**What is being counted.** One Ge atom and two sites are enough: the surface layer and the layer beneath it. A new Si layer arrives at once at $t=0$ and puts the atom in the lower site. For the time $\tau=d/v$ (layer spacing $d$, growth rate $v$) it may exchange with Si. Then the next layer arrives and the lower site freezes. $R$ is the probability that the atom is on the surface at $t=\tau$. In the dilute limit a Si partner is present at every exchange, so the rates do not depend on the Ge content.

**Which barrier is which.** $E_a>0$ belongs to the upward jump, and the surface site is lower in energy by $E_s>0$. With one prefactor $\nu$ for both jumps,

$$P_1=\nu e^{-E_a/kT},\qquad P_2=\nu e^{-(E_a+E_s)/kT}.$$

Both $\nu$ and $v$ are independent of $T$.

**The closed solution.** The surface probability obeys $\dot n=P_1(1-n)-P_2n$ with $n(0)=0$. Hence

$$R=(1-f)(1-e^{-s}),\quad s=(P_1+P_2)\tau,\quad f=\frac{P_2}{P_1+P_2}=\frac{1}{1+e^{E_s/kT}}.$$

Here $f$ is the equilibrium loss and $e^{-s}$ the kinetic one.

**The skipped derivative.** Put $\beta=1/kT$. Then $d\ln(1-f)/d\beta=E_sf$ and $ds/d\beta=-(E_a+E_sf)s$, so

$$\frac{d\ln R}{d\beta}=(E_a+E_sf)\left[q-g\right],\quad g=\frac{s}{e^s-1},\quad q=\frac{E_sf}{E_a+E_sf}.$$

The stationary point is therefore at

$$\frac{s}{e^s-1}=\frac{E_sf}{E_a+E_sf}.$$

**Why it is a maximum, and the sole one.** $g$ falls as $s$ grows, and $s$ falls on cooling, so $g$ rises with $\beta$ towards 1. Meanwhile $q$ falls from $E_s/(2E_a+E_s)$ to 0. They cross once if $g(2\nu\tau)<E_s/(2E_a+E_s)$, and otherwise not at all. At the crossing the bracket changes from positive to negative as $\beta$ increases, so $R$ has its maximum there.

**Numbers for a model Si cap.** The growth rate is 1 nm/s. Assumed parameters are $E_a=$ 1.6 eV, $E_s=$ 0.25 eV, $\nu=$ 10¹³ s⁻¹ and $d=$ 0.14 nm. The middle row is the root of the condition.

| $T$ (K) | $s$ | $g$ | $q$ | $R$ |
|---|---|---|---|---|
| 650 | 0.557 | 0.747 | 0.00178 | 0.4219 |
| 716.7 | 8.00 | 0.00267 | 0.00267 | 0.9825 |
| 750 | 25.3 | 2.54 × 10⁻¹⁰ | 0.00319 | 0.9795 |

Direct maximisation of the two-site $R(T)$ gives 716.7 K, in agreement with the general condition.

**The peak is not at $s=1$.** In this model $s=$ 8.00 there. The kinetic loss $e^{-s}=$ 3.34 × 10⁻⁴ is smaller than the equilibrium loss $f=$ 0.0172. Inserting $e^s-1=s/q$ gives the peak height

$$R_{\max}=(1-f)\frac{s}{s+q}.$$

**What the profile inherits.** After $n$ layers the surface retains the fraction $R^n$, so the $1/e$ length is $\lambda=-d/\ln R$. It increases with $R$ and thus peaks at the same temperature, here with $\lambda=$ 7.93 nm.

**Same energies, slower growth.** A smaller $v$ raises $s$ and lowers $g$ at each temperature, which moves the crossing to larger $\beta$. At 0.1 nm/s the maximum lies at 659.5 K.

Slower growth makes the maximum of $\lambda$ higher as well as colder, and on the warm side both curves join the falling equilibrium limit $-d/\ln(1-f)$. The plot shows $\lambda$ against $T$ at 1 and 0.1 nm/s, with $E_a=$ 1.6 eV, $E_s=$ 0.25 eV, $\nu=$ 10¹³ s⁻¹ and $d=$ 0.14 nm held fixed.

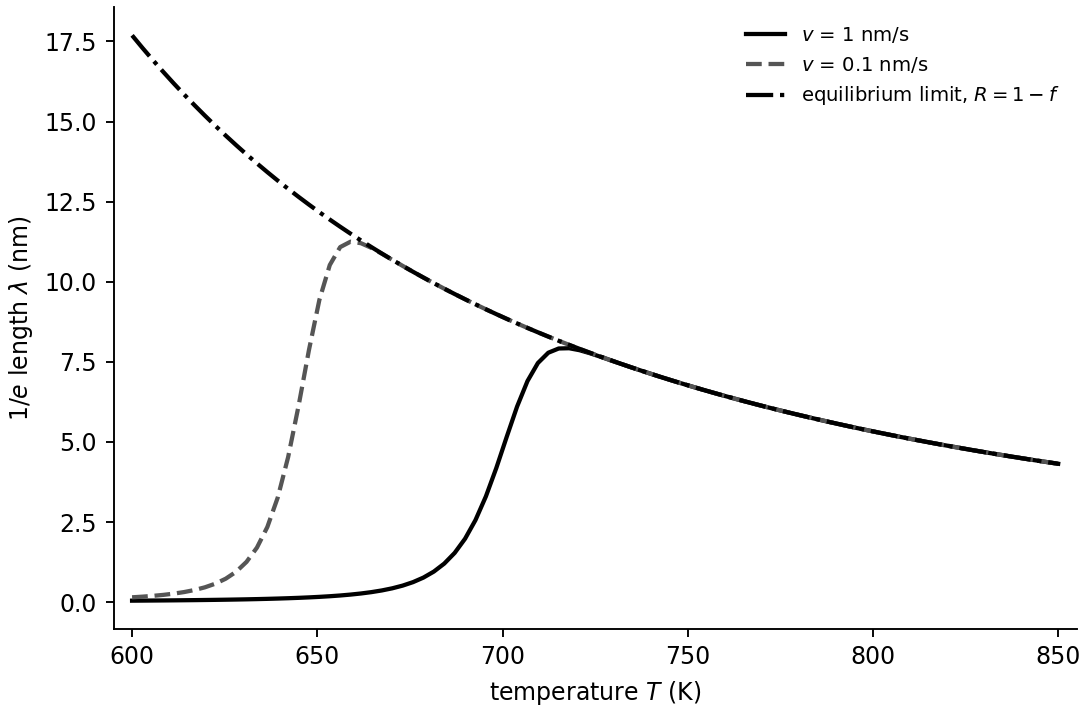

